# Three Bragg planes, three kinds of importance

**1. The lowest point of each curve.** A flat plane at perpendicular distance $d$ from Γ lies at $d/\cos\delta$ along a direction tilted by $\delta$ from its normal. Each minimum therefore gives the plane's normal and its true distance. Red faces along the hexagonal axis, purple along ΓM, and green in between.

**2. The order of the minima.** This is the order in which a growing sphere of free electrons touches the planes. Its radius $k_F$ varies as $Z^{1/3}$, with $Z$ the number of electrons per atom, so the grey line calibrates the vertical axis:

$$Z_{\text{contact}}\approx\left(\frac{d}{0.55}\right)^3$$

Red, at 0.61, gives about 1.4; green, at 0.65, about 1.65. Purple's minimum gives the earliest contact of the three.

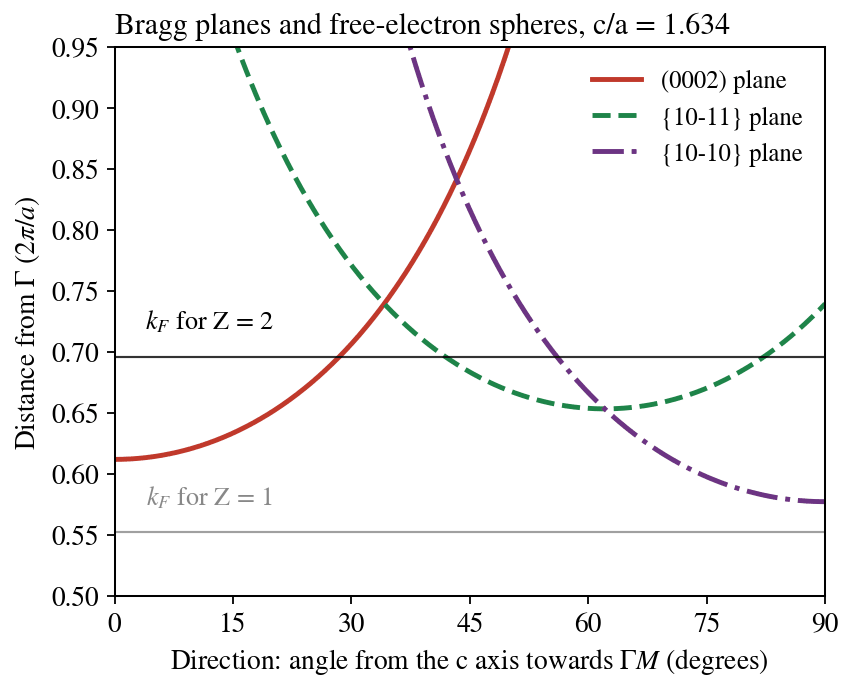

## Where the curves meet

**3. The green–purple crossing.** It sits at the bottom of the green curve, and this holds for any $c/a$. The foot of the green plane is half its reciprocal vector, whose component along ΓM is exactly half the {10-10} vector, so the foot also lies on the purple plane. Green's closest point is thus an edge, where four plane waves share one energy. The usual two-wave gap formula doesn't apply there.

**4. The red–green crossing.** Follow the black line, the sphere of a divalent metal, from left to right. It starts above red, then runs below every curve for a short range of angles before it meets green. In those directions the sphere stops short of all three planes, leaving an empty corner, although it has already passed the nearest point of each plane. Filling the corner in this section takes

$$Z\approx 2\left(\frac{0.74}{0.70}\right)^3\approx 2.4.$$

## Which plane matters most?

**5. The answer depends on the question.**

- **Earliest contact: {10-10}.** This rests on the axial ratio. In the units drawn, purple's distance is fixed at $1/\sqrt3$ and red's is $a/c$, so red would come first for $c/a>\sqrt3$.
- **Strongest scattering per atom: (0002).** Both atoms of the cell scatter in phase, giving a structure factor of 1, against 0.87 for {10-11} and 0.5 for {10-10}. With equal atomic form factors, red's first-order gap would be twice purple's. Real form factors vary with the reciprocal vector and could change that ranking.
- **Most numerous: {10-11}.** There are twelve such planes, against six {10-10} and two (0002), so green's effects recur in the most directions.

The (0001) plane lies closer than any of these, but its structure factor is zero and it opens no first-order gap, so it is left out. The spheres themselves are those of free electrons; a lattice potential would distort them most near the planes they cross.

Cost: the calculation behind this needed under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
